# Bond shear and the stiffener curvature that cancels package bow

A die bends the middle of a package one way. A stiffener bar on the overhang can bend the rim the other way, until the edge comes back to the height of the centre. The rule for the stiffener curvature that does this assumes that the die and the bar are **rigidly bonded** to the substrate. We find the step where that assumption enters, let the bonds shear, derive the first correction, and evaluate it for a model glass-core substrate with aluminium edge bars.

## The strip and the rigid-bond rule

Take a strip that is symmetric about its centre, $x=0$. On the right half, the die covers $0<x<L$ and the bar covers the overhang $L<x<L+s$. Both sit on the top face of the substrate. The deflection $w(x)$ is positive upward. Slopes are taken as small, so the curvature is $\kappa=w''$, and positive curvature means concave upward.

Define the bow as the height of the end above the centre, $W=w(L+s)-w(0)$. Symmetry gives $w'(0)=0$. Integrating the curvature twice and exchanging the order of integration gives

$$W=\int_0^{L+s}(L+s-x)\,\kappa(x)\,dx. \tag{1}$$

Each element $dx$ turns the strip through an angle $\kappa\,dx$, and that angle raises the end in proportion to the lever arm $L+s-x$. Equation (1) holds for any curvature profile with small slopes.

Now let the curvature be a constant $k$ under the die and a constant $k_s$ under the bar. Equation (1) becomes

$$W_0=\frac{kL^2}{2}+kLs+\frac{k_s s^2}{2}. \tag{2}$$

The first term is the height of the die edge. The second is the slope at the die edge, $kL$, carried across the overhang. The third is the bending of the overhang itself. Setting $W_0=0$ gives the stiffener curvature that returns the end to the centre height:

$$k_{s0}=-\rho k,\qquad \rho=\frac{L(L+2s)}{s^2}. \tag{3}$$

Two lengths will serve as yardsticks for the correction. The first is the bow that the bar has to cancel, which is equation (2) with $k_s=0$:

$$W_{\rm bare}=\frac{kL(L+2s)}{2}=\frac{\rho k s^2}{2}.$$

The second is the sag that remains between centre and end when equation (3) is met. The slope on the overhang is $kL+k_{s0}(x-L)$, which vanishes at $x-L=s^2/(L+2s)$. The height there, measured from the centre, is

$$w_{\rm sag}=\frac{kL(L+s)^2}{2(L+2s)}.$$

A strip with zero bow is therefore still curved, and this is its largest departure from the centre height.

## Where the assumption enters

The step from equation (1) to equation (2) took the curvature to be constant over each zone, right up to the ends of the die and the bar. To see what that requires, we derive the curvature from the following premises.

- Substrate, die and bar are linear elastic Euler–Bernoulli beams of equal width in uniaxial stress. Forces and stiffnesses are per unit width.
- Each bond is a linear elastic layer of thickness $t$ and shear modulus $G$. It carries no axial stress. Its thickness does not change, so the two layers it joins share one deflection $w$.
- The strip is flat and free of stress at one temperature and then undergoes a uniform change $\Delta T$. Material constants do not vary over that interval, and no external load acts.
- Die and bar are separated at $x=L$ by a gap of vanishing width, so no force passes directly between them.

In either zone, call the substrate layer 1 and the die or bar layer 2. Layer $i$ has Young's modulus $E_i$, thickness $h_i$ and expansion coefficient $\alpha_i$. Define the distance between the mid-planes, the summed bending stiffness and the mismatch strain:

$$d=\frac{h_1+h_2}{2}+t,\qquad D=\frac{E_1h_1^3+E_2h_2^3}{12},\qquad e=(\alpha_2-\alpha_1)\,\Delta T.$$

Let $N(x)$ be the axial force in layer 2, positive in tension. With no external load, the substrate carries $-N$, and the net moment on a cross-section vanishes. The couple $Nd$ is then balanced by the bending of the two layers:

$$\kappa=\frac{Nd}{D}. \tag{4}$$

The axial displacements $u_1$ and $u_2$ of the two mid-planes follow from Hooke's law with thermal strain:

$$u_1'=-\frac{N}{E_1h_1}+\alpha_1\Delta T,\qquad u_2'=\frac{N}{E_2h_2}+\alpha_2\Delta T.$$

Because the cross-sections rotate with the slope, the lower face of layer 2 moves by $u_2+h_2w'/2$ and the upper face of the substrate by $u_1-h_1w'/2$. The shear strain of the bond is the difference of these two divided by $t$, plus the slope $w'$. Multiplying that strain by $t$ defines the slip,

$$\delta=u_2-u_1+d\,w'.$$

Differentiate the slip, then insert the two strains and equation (4):

$$\delta'=CN+e,\qquad C=\frac{1}{E_1h_1}+\frac{1}{E_2h_2}+\frac{d^2}{D}. \tag{5}$$

The compliance $C$ collects the three ways in which the pair takes up mismatch: stretching of the substrate, stretching of the top layer, and bending.

**The assumption enters here.** A rigid bond has $\delta=0$ at every point. Equation (5) then fixes the force at the constant value $N_\infty=-e/C$, and equation (4) gives the constant curvature

$$\kappa_\infty=-\frac{e\,d}{CD}. \tag{6}$$

Evaluated for the die, this is $k$. Evaluated for the bar, it is $k_s$. From here on, $k$ and $k_s$ stand for these rigid-bond values.

The end face of a die or a bar is free, however, so $N$ must vanish there. A rigid bond reconciles the two conditions by transferring the whole force $N_\infty$ at a single point. A bond of finite shear modulus needs a finite length to transfer it, and by equation (4) the curvature falls short along that length.

## Letting the bond shear

The shear stress in the bond is $\tau=G\delta/t$. Axial equilibrium of a slice of layer 2 requires $N'=\tau$. Differentiating once more and using equation (5) gives the shear-lag equation

$$\ell^2N''=N-N_\infty,\qquad \ell=\sqrt{\frac{t}{GC}}. \tag{7}$$

The transfer length $\ell$ is the distance over which the force builds up from a free end. The die and the bar each have their own, written $\ell_d$ and $\ell_s$.

For the die, symmetry requires $N'(0)=0$ and the free edge requires $N(L)=0$. Solving equation (7) and converting force to curvature with equation (4) gives

$$\kappa(x)=k\left[1-\frac{\cosh(x/\ell_d)}{\cosh(L/\ell_d)}\right],\qquad 0<x<L. \tag{8}$$

The bar has two free ends, so $N(L)=N(L+s)=0$, and

$$\kappa(x)=k_s\left[1-\frac{\cosh\big((x-L-s/2)/\ell_s\big)}{\cosh(s/2\ell_s)}\right],\qquad L<x<L+s. \tag{9}$$

The jump in curvature at $x=L$ has gone. The curvature now falls to zero at the die edge, takes on the sign of $k_s$ under the bar, and returns to zero at the end of the strip.

Insert these profiles in equation (1). For the die, integration by parts gives

$$\int_0^L(L+s-x)\frac{\cosh(x/\ell_d)}{\cosh(L/\ell_d)}\,dx=s\ell_d\tanh\frac{L}{\ell_d}+\ell_d^2\left(1-\operatorname{sech}\frac{L}{\ell_d}\right).$$

The die therefore contributes $\eta_dW_{\rm bare}$ to the bow, with the efficiency

$$\eta_d=1-\frac{2}{\rho s^2}\left[s\ell_d\tanh\frac{L}{\ell_d}+\ell_d^2\left(1-\operatorname{sech}\frac{L}{\ell_d}\right)\right]. \tag{10}$$

The bar's profile is symmetric about its midpoint, so its mean lever arm stays at $s/2$. The total angle through which it turns the strip is the integral of equation (9), which is $\eta_sk_ss$ with

$$\eta_s=1-\frac{2\ell_s}{s}\tanh\frac{s}{2\ell_s}. \tag{11}$$

Both efficiencies lie between 0 and 1, because the brackets in equations (8) and (9) do. Adding the two contributions gives the bow with shearing bonds,

$$W=\frac{s^2}{2}\left(\rho\,\eta_dk+\eta_sk_s\right), \tag{12}$$

and the end returns to the centre height when

$$k_s=-\rho k\,\frac{\eta_d}{\eta_s}. \tag{13}$$

As both transfer lengths go to zero, both efficiencies go to 1, and equations (12) and (13) reduce to equations (2) and (3).

## The first correction

Suppose that $\ell_d\ll L$ and that both transfer lengths are small compared with $s$. Equation (12) can be rearranged, without approximation, as

$$W=W_0-s\,(k\ell_d+k_s\ell_s)-k\ell_d^2+R, \tag{14}$$

$$R=ks\ell_d\left(1-\tanh\frac{L}{\ell_d}\right)+k\ell_d^2\operatorname{sech}\frac{L}{\ell_d}+k_ss\ell_s\left(1-\tanh\frac{s}{2\ell_s}\right).$$

Each term of $R$ decays exponentially with $L/\ell_d$ or $s/\ell_s$, and the term $-k\ell_d^2$ is of second order. The first correction to the bow is thus

$$W_1=-s\,(k\ell_d+k_s\ell_s). \tag{15}$$

Lever arms explain its form. Near a free end, the missing curvature is $\kappa_\infty\exp(-\xi/\ell)$, where $\xi$ is the distance from that end. It amounts to a lost angle $\kappa_\infty\ell$, centred at a distance $\ell$ from the end. The die edge loses the angle $k\ell_d$ on a lever arm $s+\ell_d$, which accounts for both die terms in equation (14). The bar loses the angle $k_s\ell_s$ twice, at its inner end on a lever arm $s-\ell_s$ and at its outer end on a lever arm $\ell_s$. These two arms add up to $s$. The end of the bar that faces the die therefore causes the fraction $1-\ell_s/s$ of the bar's loss.

Expanding equation (13) to first order in the transfer lengths gives the corrected rule:

$$k_s\approx-\frac{kL(L+2s)}{s^2}\,(1+\chi),\qquad \chi=\frac{2}{s}\left(\ell_s-\frac{\ell_d}{\rho}\right). \tag{16}$$

The same number measures the error of ignoring the correction. If the bar is sized by equation (3), then $W_0=0$ and $k_s=-\rho k$, and equation (15) becomes

$$W_1=\chi\,W_{\rm bare}.$$

So $\chi$ is both the fractional increase in bar curvature that is needed and the fraction of the bare bow that survives without that increase.

The two bonds act in opposite directions. Shear in the die bond reduces the bow to be cancelled, while shear in the bar bond weakens the cancellation. The bar under-corrects when $\rho\ell_s>\ell_d$ and over-corrects when $\rho\ell_s<\ell_d$. Since $\ell\propto G^{-1/2}$, a bond must be made four times stiffer in shear to halve its term in equation (15).

## Size of the correction on a glass core

### The model package

Take an assumed die half length $L$ = 15 mm and an assumed overhang $s$ = 15 mm, so that $\rho$ = 3.0. The strip cools from its stress-free state to 293 K, through an assumed change $\Delta T$ = −100 K. The substrate is treated as one homogeneous glass layer. All entries in the following table are assumed model parameters, so the results below belong to this model.

| Layer | Modulus (GPa) | Expansion (ppm/K) | Thickness (mm) |
|---|---|---|---|
| Glass core | $E$ = 70 | 7 | 0.8 |
| Die | $E$ = 130 | 3 | 0.3 |
| Die bond | $G$ = 1 | not needed | 0.1 |
| Bar bond | $G$ = 0.5 | not needed | 0.1 |

For aluminium we use compiled values. The room-temperature elastic constants listed by Blaschke are $C_{11}$ = 106.75 GPa, $C_{12}$ = 60.41 GPa and $C_{44}$ = 28.34 GPa. The linear expansion at 293 K, from Kaye and Laby Online (NPL), is 23.1 ppm/K.

We model the bar as an isotropic polycrystal. Its bulk modulus is $B=(C_{11}+2C_{12})/3$, and its shear modulus $\mu$ is taken as the mean of the Voigt and Reuss averages,

$$\mu_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \mu_R=\frac{5(C_{11}-C_{12})\,C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

Young's modulus is then $9B\mu/(3B+\mu)$ = 70.4 GPa.

### Sizing the bar with rigid bonds

On cooling, the die shrinks less than the glass and the aluminium shrinks more. The mismatch strains are 400 ppm for the die and -1610 ppm for the bar. By equation (6) their curvatures have opposite signs, as equation (3) requires.

The die gives $k$ = −0.460 m⁻¹. Without a bar, the bow is $W_{\rm bare}$ = −155 µm, with the ends below the centre. Equation (3) asks for $k_{s0}$ = 1.38 m⁻¹, which leaves a sag of $w_{\rm sag}$ = −69.0 µm.

The bar thickness $h_2$ sets $k_s$ through equation (6). The curvature tends to zero for a very thin bar, which exerts little force, and also for a very thick bar, which resists bending. Between these limits it peaks at 1.69 m⁻¹, for a thickness of 0.37 mm. The target lies below the peak, so there is a solution on each side: a thin bar of 0.149 mm and a thick bar of 0.843 mm. With rigid bonds, both give zero bow.

### The same bars with shearing bonds

The die bond has a transfer length $\ell_d$ = 0.762 mm and an efficiency $\eta_d$ = 0.964. The two bars give the following results.

| Quantity | Thin bar | Thick bar |
|---|---|---|
| Transfer length $\ell_s$ (mm) | 0.947 | 1.10 |
| Efficiency $\eta_s$ | 0.874 | 0.853 |
| First-order curvature increase $\chi$ (%) | 9.24 | 11.3 |
| Full increase $\eta_d/\eta_s-1$ (%) | 10.4 | 13.0 |
| Bar term $-k_ss\ell_s$ (µm) | −19.6 | −22.8 |
| Die term $-ks\ell_d$ (µm) | 5.26 | 5.26 |
| First-order bow $W_1$ (µm) | −14.4 | −17.5 |
| Full bow $W$, equation (12) (µm) | −14.1 | −17.2 |

Both bars under-correct, and about a tenth of the bare bow survives. The residual is 20 % of the rigid-bond sag for the thin bar and 25 % for the thick bar. The thick bar leaves more because its compliance $C$ is smaller, which makes its transfer length longer.

The first-order bow lies within 3 % of the full bow in both cases. The difference is accounted for by the second-order term of equation (14), $-k\ell_d^2$ = 0.27 µm.

### Resizing the bar

Changing the bar thickness changes $\ell_s$ as well as $k_s$, so equation (13) has to be solved for $h_2$ with both varying. In the form $\eta_sk_s=\eta_dk_{s0}$, it requires a mean curvature under the bar of 1.33 m⁻¹.

The thin bar must grow from 0.149 mm to 0.199 mm, an increase of 33 %. The thick bar must shrink from 0.843 mm to 0.644 mm, a decrease of 24 %. Both move toward the peak of the curvature, and both fractional changes exceed the fractional increase in curvature listed in the table. Adding aluminium to the thick bar would make the residual bow larger.

### Changing the bar bond

The bond modulus also sets the shear stress. From $\tau=N'$ and the profile of equation (9), its magnitude is greatest at the ends of the bar:

$$\tau_{\max}=\frac{|e|}{C\ell_s}\tanh\frac{s}{2\ell_s}. \tag{17}$$

The next table keeps the thick bar at its rigid-bond thickness of 0.843 mm and adds two further assumed bond moduli, one stiffer and one softer.

| Bar bond $G$ (GPa) | $\ell_s$ (mm) | $W_1$ (µm) | $W$ (µm) | $\tau_{\max}$ (MPa) |
|---|---|---|---|---|
| 2 | 0.550 | −6.13 | −5.86 | 17.7 |
| 0.5 | 1.10 | −17.5 | −17.2 | 8.85 |
| 0.1 | 2.46 | −45.7 | −45.2 | 3.94 |

For short transfer lengths, the bar term of the bow is proportional to $\ell_s$ and the peak stress to $1/\ell_s$. Halving the bar term with a stiffer bond therefore doubles the peak shear stress in that bond.

With the softest bond, resizing no longer restores the cancellation. Over bar thicknesses from 0.05 mm to 2 mm, the largest mean curvature $\eta_sk_s$ is 1.18 m⁻¹, reached at 0.37 mm. This is below the required 1.33 m⁻¹, and equation (12) leaves a bow of −16.6 µm at that best thickness. The rigid-bond rule, which does not contain $G$, offers two solutions for this package, while the model with shearing bonds has none in that range.

The bow $W$ is plotted against the bar thickness $h_2$, from equation (2) for rigid bonds and from equation (12) for the three bar bonds, with the die bond held at $G$ = 1 GPa. The rigid-bond curve crosses zero at the marked thicknesses of 0.149 mm and 0.843 mm. As the bar bond softens, the curve drops and its two crossings move toward each other, and at $G$ = 0.1 GPa even its peak lies below zero, at −16.6 µm.

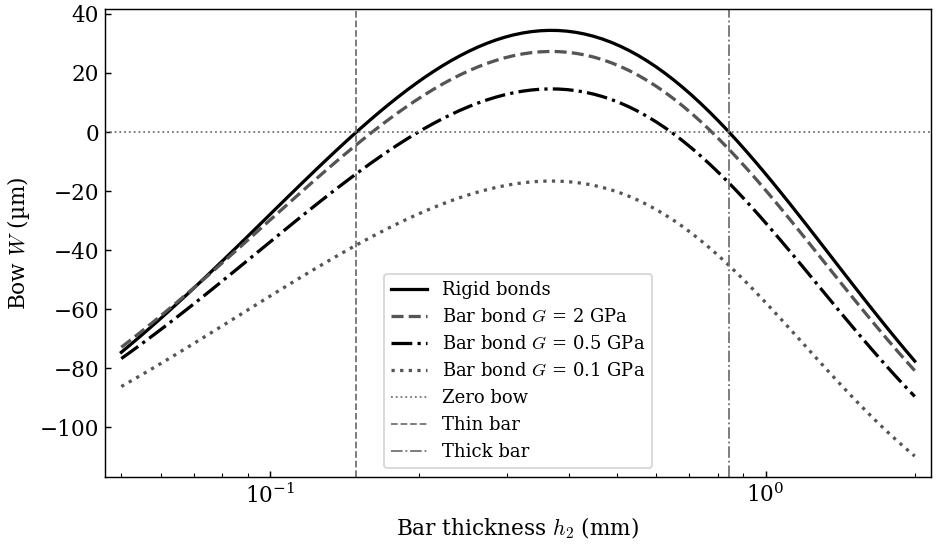

